# How much conductivity does the long-wave emissivity need?

The long-wave emissivity of a metallic melt, $E_0=\sqrt{8\varepsilon_0\omega/\sigma}$, rests on two inequalities: $\omega\tau\ll1$ and $\sigma\gg\varepsilon_0\omega$. In these notes I drop the second one. The first correction turns out to be $-E_0^2/2$. It comes from the boundary condition at the melt surface, not from the vacuum term in the permittivity.

## Premises and conventions

- The fields vary as $e^{-i\omega t}$, and the complex index is $N=n+ik$ with $n,k>0$.
- The melt is flat, smooth, isotropic, nonmagnetic and opaque. It borders on vacuum, and I look along the normal.
- The response is local and of Drude form, with dc conductivity $\sigma$ and relaxation time $\tau$:

$$N^2=1+\frac{i\sigma}{\varepsilon_0\omega(1-i\omega\tau)} .$$

- The melt is in local thermal equilibrium, so Kirchhoff's law equates its spectral emissivity $E$ to its absorptance.

The Fresnel amplitude for reflection is $(1-N)/(1+N)$. Nothing is transmitted through the opaque melt, hence

$$E=1-\frac{(n-1)^2+k^2}{(n+1)^2+k^2}=\frac{4n}{(n+1)^2+k^2}. \qquad (1)$$

I write $s=\sigma/(\varepsilon_0\omega)$ and $q=\sqrt{s/2}$. The assumption under study is then $s\gg1$, or equally $q\gg1$. Until the section on relaxation I let $\omega\tau\to0$, so that $N^2=1+is$.

As a check on (1), I also compute the absorbed power as Joule heat. The transmitted electric amplitude is $2/(1+N)$ times the incident one, and the squared field decays as $e^{-2ky}$ with the scaled depth $y=\omega z/c$. Divided by the incident intensity, the heat is

$$s\,\frac{4}{|1+N|^2}\int_0^\infty e^{-2ky}\,dy=\frac{4}{|1+N|^2}\,\frac{s}{2k}.$$

The imaginary part of $N^2=1+is$ reads $2nk=s$, so $s/(2k)=n$ and (1) is recovered.

## Where the assumption enters

It enters twice, and I keep the two uses apart.

**Use A, in the permittivity.** The 1 in $N^2=1+is$ is dropped beside $is$. This removes the vacuum displacement current and gives $n=k=q$.

**Use B, at the surface.** With $n=k=q$ the denominator of (1) is $2q^2+2q+1$. The terms $2q+1$ are dropped beside $2q^2$. What remains is

$$E_0=\frac{4q}{2q^2}=\frac{2}{q}=\sqrt{\frac{8\varepsilon_0\omega}{\sigma}} .$$

Use A compares 1 with $s$, while use B compares $2q$ with $2q^2$, that is, 1 with $\sqrt{s/2}$. The second comparison is the more demanding one at large $s$.

## Dropping the assumption

Now I keep everything. The real and imaginary parts of $N^2=1+is$ are

$$n^2-k^2=1,\qquad 2nk=s .$$

Eliminating $k$ gives $n^4-n^2-s^2/4=0$, whose positive root is

$$n^2=\frac{1+\sqrt{1+s^2}}{2}.$$

The first relation also simplifies (1). Inserting $k^2=n^2-1$ turns the denominator into $2n^2+2n$, so

$$E=\frac{2}{1+n}. \qquad (2)$$

This holds for every $s>0$ at $\omega\tau\to0$. For large $s$ I expand the index:

$$n^2=q^2+\frac12+O(q^{-2}),\qquad n=q+\frac{1}{4q}+O(q^{-3}).$$

Equation (2) then becomes

$$E=\frac2q\left[1-\frac1q+\frac{3}{4q^2}+O(q^{-3})\right].$$

Since $1/q=E_0/2$, the same series in terms of the limiting emissivity is

$$E=E_0-\frac{E_0^2}{2}+\frac{3E_0^3}{16}+O(E_0^4). \qquad (3)$$

The first correction is therefore

$$\Delta E=-\frac{E_0^2}{2}=-\frac{4\varepsilon_0\omega}{\sigma},\qquad \frac{\Delta E}{E_0}=-\frac{E_0}{2}.$$

The relative correction is half the limiting emissivity itself. A limiting formula that predicts a low emissivity thus states its own first error.

The sign is fixed beyond the series. From the expression for $n^2$ I have $n>q$, so (2) gives $E<2/(1+q)<2/q=E_0$. The long-wave formula overestimates (2) at every $s>0$.

## Which use is to blame

I restore one use at a time.

If I restore the vacuum term but still drop the surface terms, (1) becomes $4n/(n^2+k^2)$. With $n^2+k^2=\sqrt{1+s^2}$ this is

$$\frac{4n}{\sqrt{1+s^2}}=E_0\left[1+\frac{1}{4q^2}+\dots\right].$$

There is no term of order $1/q$. If I restore the surface terms but leave out the vacuum term, I get

$$\frac{4q}{2q^2+2q+1}=E_0\left[1-\frac1q+\frac{1}{2q^2}+\dots\right].$$

The whole first correction belongs to use B. The two second-order pieces add up to the $3/(4q^2)$ found above.

Emissivity relative to its limiting value, $E/E_0$, is plotted against $E_0$ at $\omega\tau\to0$, with each use restored alone and with both restored. The curve with only the vacuum term leaves 1 with zero slope and rises slightly. The curve with only the surface terms falls from the start along $1-E_0/2$, as the full result does, and stays close to that result over the whole range.

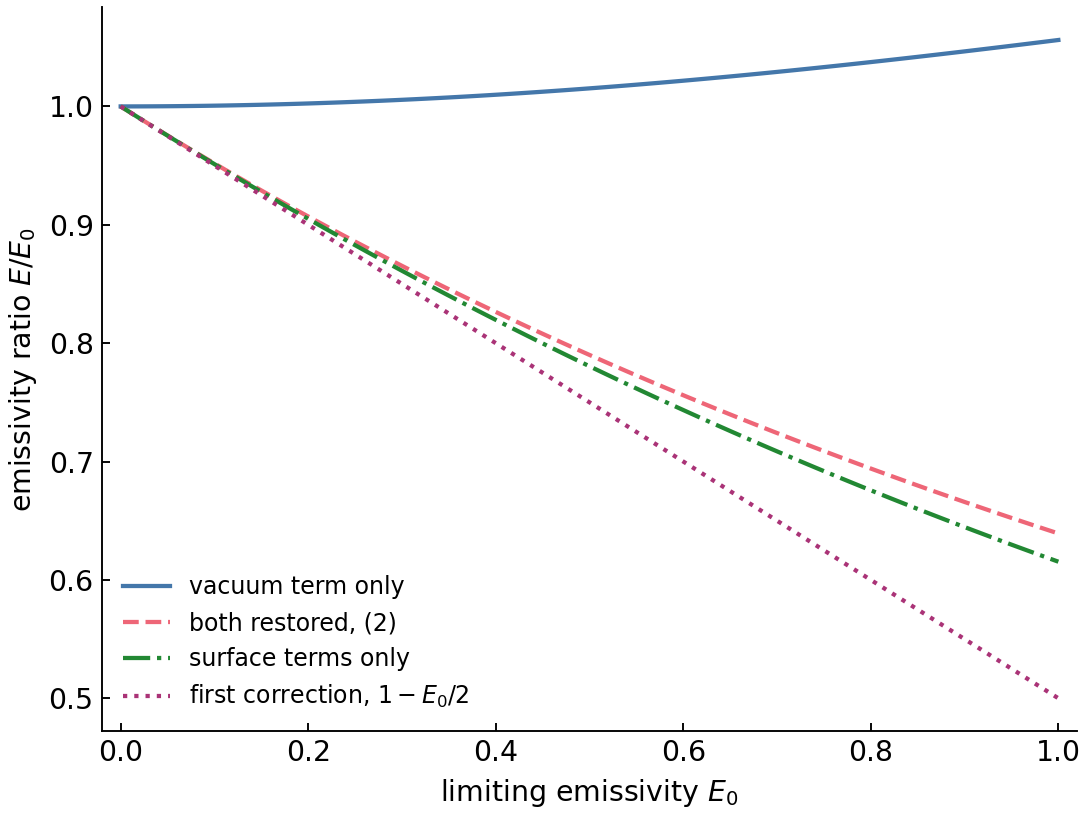

The surface impedance shows what happens there. With $Z=1/N$, in units of the vacuum impedance, (1) reads

$$E=\frac{4\,\mathrm{Re}\,Z}{|1+Z|^2}. \qquad (4)$$

The tangential magnetic field at the surface is $2/(1+Z)$ times the incident one. The limiting formula sets this factor to 2, its value for a perfect conductor, and then computes the loss from $\mathrm{Re}\,Z$. The finite impedance lowers the squared magnetic field by the factor $|1+Z|^{-2}=1-2\,\mathrm{Re}\,Z+\dots$. To leading order $\mathrm{Re}\,Z=1/(2q)$, which gives the relative change $-1/q$.

This also suggests a better short formula. I replace $n$ by $q$ in (2) and obtain

$$E\approx\frac{2}{1+q}=\frac{E_0}{1+E_0/2}. \qquad (5)$$

Its error can be bounded. Because $\sqrt{1+s^2}-s<1$, the difference $n^2-q^2$ is less than 1, and so $n-q<1/(2q)$. Hence

$$\frac{2}{1+q+1/(2q)}<E<\frac{2}{1+q}.$$

## Size for molten silicon at 10.6 µm

I represent molten silicon by a model Drude melt with an assumed dc conductivity of 1.2 × 10⁶ S/m. The numbers below are the model's.

At a vacuum wavelength of 10.6 µm the angular frequency is 1.78 × 10¹⁴ s⁻¹. This gives $s=$ 763 and $q=$ 19.5. The two comparisons inside the assumption now have sizes: $1/s$ is 0.0013 for use A, and $1/q$ is 0.051 for use B.

| Expression, at $\omega\tau\to0$ | Emissivity | Deviation from (2), % |
|---|---|---|
| limit $E_0$ | 0.1024 | 5.2 |
| $E_0-E_0^2/2$ | 0.09717 | −0.20 |
| formula (5) | 0.09743 | 0.062 |
| closed form (2) | 0.09737 | 0 |

The first correction lowers the limiting value by 5.12 %. The full change from $E_0$ to (2) is a reduction of 4.93 %, which is less than the first correction alone.

The correction shrinks slowly as the wavelength $\lambda$ grows, because $E_0\propto\lambda^{-1/2}$. Setting its relative size $1/q$ equal to a tolerance $\delta$ gives $s=2/\delta^2$, or

$$\lambda_\delta=\frac{4\pi\varepsilon_0c}{\sigma\delta^2}.$$

For $\delta=$ 0.01 the model melt needs a wavelength of 278 µm.

## Does relaxation change the verdict?

At a finite wavelength $\omega\tau$ is not zero, so I check whether the other inequality spoils the estimate. I put $x=\omega\tau$ and hold it fixed while $s$ is large. The vacuum term changes $Z$ by a relative amount of order $1/s$, so to leading order

$$Z^2=\frac{1-ix}{is}=\frac{-x-i}{s}.$$

With $(\mathrm{Re}\,Z)^2=(|Z^2|+\mathrm{Re}\,Z^2)/2$ this yields

$$4\,\mathrm{Re}\,Z=E_0\,g(x),\qquad g(x)=\sqrt{\sqrt{1+x^2}-x}=1-\frac x2+O(x^2).$$

Equation (4) then gives

$$E=E_0g-\frac{(E_0g)^2}{2}+O(s^{-3/2}).$$

The surface correction keeps its form, with $E_0g$ in place of $E_0$. To first order in both small quantities,

$$\frac{E}{E_0}=1-\frac{E_0}{2}-\frac{\omega\tau}{2}+\dots$$

Both corrections lower the emissivity. For the model melt I take an assumed relaxation time of 2 × 10⁻¹⁶ s, which makes $\omega\tau=$ 0.0355. The relaxation term is then a reduction of 1.78 %, smaller than the 5.12 % from finite conductivity.

The full Drude expression (1) gives an emissivity of 0.09574. Relative to $E_0g$, where relaxation is already included, the reduction due to finite conductivity is 4.84 %. Without relaxation it was 4.93 %. The estimate survives.

The two first-order terms are equal when $E_0=\omega\tau$, that is, at $\omega=8\varepsilon_0/(\sigma\tau^2)$. In the model this lies at a wavelength of 1.28 µm. On the long-wave side the conductivity term is the larger of the two, because it falls as $\sqrt\omega$ and the relaxation term falls as $\omega$.

## What it does to an inferred conductivity

Suppose I read an emissivity $E$ and invert the limiting formula. I obtain $\sigma_{\rm lim}=8\varepsilon_0\omega/E^2$. If the reading obeys (2), then

$$\frac{\sigma_{\rm lim}}{\sigma}=\left(\frac{E_0}{E}\right)^2=1+E_0+O(E_0^2).$$

The relative error in conductivity is twice that in emissivity, to first order. For the model melt at $\omega\tau\to0$, the reading 0.09737 would return 1.33 × 10⁶ S/m, too high by 10.6 %.

The bias can be removed without a series. Equation (2) gives $n=2/E-1$, and $s=2nk$ with $k=\sqrt{n^2-1}$ gives

$$\sigma=2\varepsilon_0\omega\,n\sqrt{n^2-1},\qquad n=\frac2E-1 .$$

At $\omega\tau\to0$ this inversion needs no assumption about the size of $\sigma/(\varepsilon_0\omega)$.